The Langer eigenvalue under strongly anisotropic diffusion

1. The eigenvalue and its scales

Two coordinates x and y, measured from a saddle point, diffuse without inertia at temperature T on the free-energy surface

V = V‡ + ½(ax² + 2cxy + by²), with Δ = c² − ab > 0 and c ≠ 0.

The diffusion tensor is constant and diagonal, with positive entries D_x and D_y. With k denoting Boltzmann's constant, the mean drift obeys

dx/dt = −(D_x/kT)(ax + cy), dy/dt = −(D_y/kT)(cx + by). (1)

Put ε = D_y/D_x and μ = λkT/D_x. A solution proportional to exp(λt) requires

(μ + a)(μ + εb) = εc². (2)

The product of the roots is −εΔ < 0, so one root is positive:

μ₊ = ½{√[(a − εb)² + 4εc²] − a − εb}, λ₊ = D_x μ₊/kT. (3)

For a barrier high compared with kT and a metastable basin that stays in equilibrium, Langer's formula gives the escape rate as λ₊/(2π) times an equilibrium factor independent of D_x and D_y. We call the eigenvector of (1) belonging to λ₊ the reactive direction. Its slope is y/x = −(μ₊ + a)/c.

Equation (3) contains three rates,

A = D_x a/kT, B = D_y b/kT, C = |c|√(D_x D_y)/kT,

and λ₊/C is a function of the two pure numbers A/C and B/C. These rates are unchanged when x or y is rescaled, whereas ε changes, so ε needs a scale for comparison. For ab ≠ 0 the radicand in (3) factorises as b²(ε + ε₁)(ε + ε₂), where

ε₁ = a²/(|c| + √Δ)², ε₂ = (|c| + √Δ)²/b². (4)

Since |ab| = |c² − Δ| < (|c| + √Δ)², we have ε₁ < ε₂. The branch points at −ε₁ and −ε₂ make the expansion in ε converge for ε < ε₁ and that in 1/ε for ε > ε₂. These two values are the crossovers.

2. Limits and leading corrections

At ε = 0 the roots of (2) are −a and 0. The sign of a decides which of them continues into μ₊.

For a < 0, replace the second factor in (2) by its limit |a|. Then μ₊ + a = εc²/|a| to first order, and

λ₊ = (D_x|a|/kT)[1 + εc²/a² + O(ε²)]. (5)

The slope is −εc/|a| + O(ε²). The reactive direction tends to the x axis, and the system leaves the saddle with y frozen.

For a > 0, write (2) as μ = εΔ/(a + εb + μ) and iterate from μ = εΔ/a. Because b + Δ/a = c²/a,

λ₊ = [D_yΔ/(a kT)][1 − εc²/a² + O(ε²)]. (6)

The slope is −a/c − εΔ/(ac) + O(ε²). The reactive direction has turned into the valley ax + cy = 0, where the fast coordinate is in equilibrium. Along this line V − V‡ = −Δy²/(2a), so the leading term of (6) is the growth rate for diffusion in y alone with curvature −Δ/a.

Exchanging x with y and a with b gives the limits for large ε:

λ₊ = (D_y|b|/kT)[1 + c²/(εb²) + O(ε⁻²)] for b < 0,
λ₊ = [D_xΔ/(b kT)][1 − c²/(εb²) + O(ε⁻²)] for b > 0. (7)

As a → 0, ε₁ vanishes and the ranges of (5) and (6) shrink to nothing. To join them, set a = 2|c|s√ε and expand (3) at fixed s, b and c:

μ₊ = |c|√ε [√(1 + s²) − s] − (εb/2)[1 + s/√(1 + s²)] + O(ε^(3/2)). (8)

The first term approaches |a| for large negative s and εc²/a for large positive s, matching (5) and (6) with Δ → c². At a = 0 the two terms give λ₊ ≈ C − B/2. The exponent of D_y in λ₊ thus passes from 0 through ½ to 1 across a layer of half-width 2|c|√ε in a.

3. A bubble in volume and density variables

Consider a spherical bubble of radius R and volume v in an isothermal, incompressible liquid at pressure p_l, with constant surface tension σ and viscosity η. It holds N molecules of ideal vapour, with N treated as continuous, at density ρ = N/v and pressure p = ρkT. The vapour pressure p_v in equilibrium with the liquid is taken independent of p_l, and P = p_v − p_l is positive. The work of formation is

V = 4πσR² + p_l v + NkT[ln(p/p_v) − 1].

Its derivatives are ∂V/∂v = 2σ/R + p_l − p at fixed N and ∂V/∂N = kT ln(p/p_v) at fixed v. They vanish at

R* = 2σ/P, N* = p_v v*/kT, where V‡ = Pv*/2.

Choose x = v/v* − 1 and y = N/N* − 1, and define E = p_v v* and q = P/(3p_v). A second differentiation gives

a = E(1 − q), b = E, c = −E, Δ = E²q. (9)

Hence a changes sign at q = 1, that is, at p_l = −2p_v.

The model's dynamics are the Rayleigh equation without inertia and the Hertz–Knudsen law with accommodation coefficient α and molecular mass m:

dv/dt = [3v/(4η)](p − p_l − 2σ/R),
dN/dt = 4πR²αu(p_v − p)/kT, with u = √[kT/(2πm)].

Near the saddle p_v − p = −(p_v/kT)∂V/∂N. Comparison with (1) then gives D_x = 3kT/(4ηv*) and D_y = 3αu/(R*N*). Multiplying by N* = E/kT defines a viscous rate and an evaporation rate, whose ratio is ε:

ω_x = 3p_v/(4η), ω_y = 3αu/R*, ε = κq, κ = 6αηu/σ. (10)

The relative density change is r = y − x to first order. In the variables (x, r) the free energy is diagonal, V − V‡ = ½E(r² − qx²), but the diffusion tensor has diagonal entries D_x and D_x + D_y and off-diagonal entry −D_x. The change of variables is a similarity transformation of the drift matrix and preserves λ₊, so the sign that selects (5) or (6) is that of the curvature at fixed N.

With z = λ₊/ω_x, equation (2) becomes

z² + (1 − q + ε)z − εq = 0. (11)

The slope of the reactive direction in the volume–density plane is

g = r/x = z − q = −z/(z + ε). (12)

4. Regimes of the bubble

Inserting (9) into (5)–(8) gives four forms:

λ₊ ≈ [ω_y q/(1 − q)][1 − ε/(1 − q)²] for q < 1, ε ≪ ε₁, (13)
λ₊ ≈ √(ω_x ω_y) − ω_y/2 for q = 1, ε ≪ 1, (14)
λ₊ ≈ (P − 3p_v)/(4η) + ω_y/(q − 1) for q > 1, ε ≪ ε₁, (15)
λ₊ ≈ [P/(4η)](1 − 1/ε) for ε ≫ ε₂. (16)

In (13) evaporation limits growth and g → −q, the slope of the mechanical equilibrium p = p_l + 2σ/R. In (15) viscosity limits growth and g → −1: the bubble expands at fixed N. In (16) g → 0, and the vapour stays saturated.

The crossovers (4) reduce to ε₁ = (1 − √q)² and ε₂ = (1 + √q)². At fixed κ, the line ε = κq meets them at

q₋ = 1/(1 + √κ)², q₊ = 1/(1 − √κ)². (17)

The series beginning with (13) converges for q < q₋. For q > q₊ the convergent series is that of (15) if κ < 1 and that of (16) if κ > 1. The dividing value κ = 1 corresponds to α_c = σ/(6ηu).

At the extremes of q with κ fixed, iteration of (11) for small q and of (12) for large q gives

z = κq²[1 + (1 − κ)q + O(q²)], z = q − 1/(1 + κ) + O(1/q).

Thus λ₊ grows as αuP²/(2σp_v) at small P and as P/(4η) at large P.

5. Numbers for a model of water

Take m = 18 amu and T = 550 K, with the assumed parameters σ = 0.02 N/m, η = 0.0001 Pa s, p_v = 6 MPa and α = 0.01. The results belong to this model liquid. They are u = 201 m/s, ω_x = 45 ns⁻¹ and κ = 0.0603.

The curvature a vanishes at p_l = -12.0 MPa. The crossover layer runs from q₋ = 0.645 to q₊ = 1.76, or from p_l = −5.60 MPa to −25.6 MPa. In the table λ₊ comes from (11), and the limiting form from the equation named.

q | p_l (MPa) | R* (nm) | V‡/kT | ε | λ₊ (ns⁻¹) | limiting form (ns⁻¹) | g
0.25 | 1.5 | 8.89 | 872 | 0.0151 | 0.220 | 0.220, from (13) | −0.245
0.5 | -3.0 | 4.44 | 218 | 0.0302 | 1.22 | 1.19, from (13) | −0.473
1 | -12.0 | 2.22 | 54.5 | 0.0603 | 9.78 | 9.70, from (14) | −0.783
2 | -30.0 | 1.11 | 13.6 | 0.121 | 49.5 | 50.4, from (15) | −0.901

Each limiting form lies within 3 percent of λ₊. Down the table the reactive direction turns from near the line of mechanical equilibrium, g = −q, towards the line of fixed N, g = −1.

Raising the assumed α to 1, above α_c = 0.166, gives κ = 6.03. At q = 0.25, where growth was limited by evaporation, λ₊ increases by a factor of 31.9. At q = 2, where it was limited by viscosity, the factor is 1.70. There ε = 12.1 now exceeds ε₂ = 5.83, and the slope has changed from g = −0.901 to −0.134, towards growth at constant vapour density.

Bubbles below, at and above q = 1 are compared in the plot, which shows λ₊ from (11) against α for the four values of q in the table, with m, T, σ, η and p_v fixed as above. At small α the slopes on the logarithmic axes are the three exponents of D_y: 1 for q < 1, ½ at q = 1 and 0 for q > 1, as in (13)–(15). Beyond α_c = 0.166 the curves draw together, each rising towards its own viscous limit P/(4η) of (16).

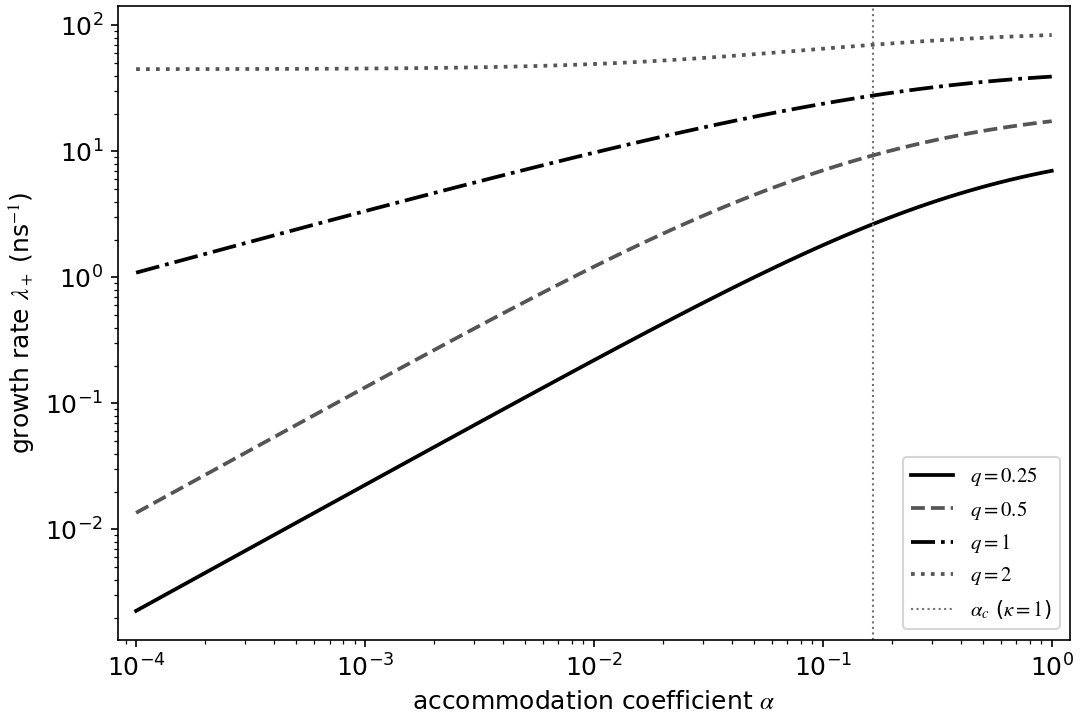

